A smooth pseudo-orbital $u=r^2e^{P}$ is to replace the second p orbital of a model atom inside $r_c=1.5$ bohr. $P$ is a sixth-degree polynomial in $t=(r/r_c)^2$, matched at $r_c$ in value and four derivatives. The potential at the origin, $v=V_{ps}(0)$, is still free. Which $v$ gives the correct inner charge $Q=\int_0^{r_c}u^2\,dr$?

Let $a$ be the coefficient of $t$ in $P$; $v$ is linear in $a$. Requiring zero curvature of the potential at the origin sets the $t^2$ coefficient to $-a^2/7$. With the matching conditions, the part of $P$ quadratic in $a$ is then

$$\frac{a^2}{105}(1-t)^5(1+5t),$$

which has a positive coefficient of $a^2$ for $t<1$. Hence $\partial_v^2P>0$ and

$$\frac{d^2Q}{dv^2}=\int_0^{r_c}u^2\left[2\,\partial_v^2P+4(\partial_vP)^2\right]dr>0.$$

A convex curve meets a horizontal line at most twice.

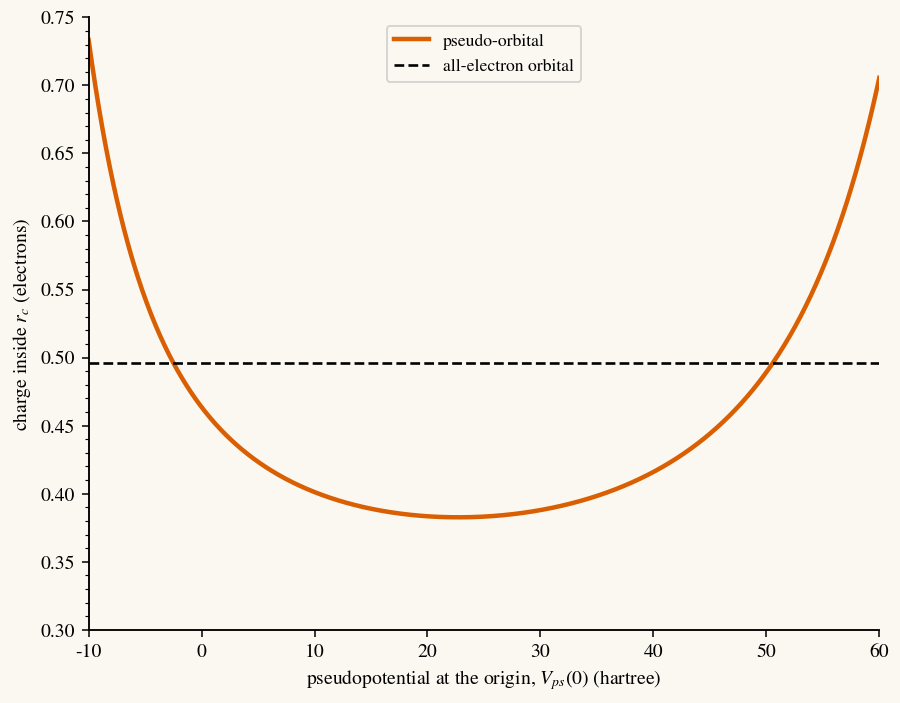

The orange curve uses up both permitted crossings, so no third solution hides beyond the plotted range. To choose the smoother potential, follow each to its join at $r_c$, $-2.15$ hartree. Starting from the right crossing, the potential must drop by about 53 hartree within 1.5 bohr. For the left one, inverting the radial equation gives a dip to $-3.18$ hartree near 1 bohr, then a rise to the join: a total range of only about 1 hartree. Set $V_{ps}(0)$ to the value you read at the left crossing.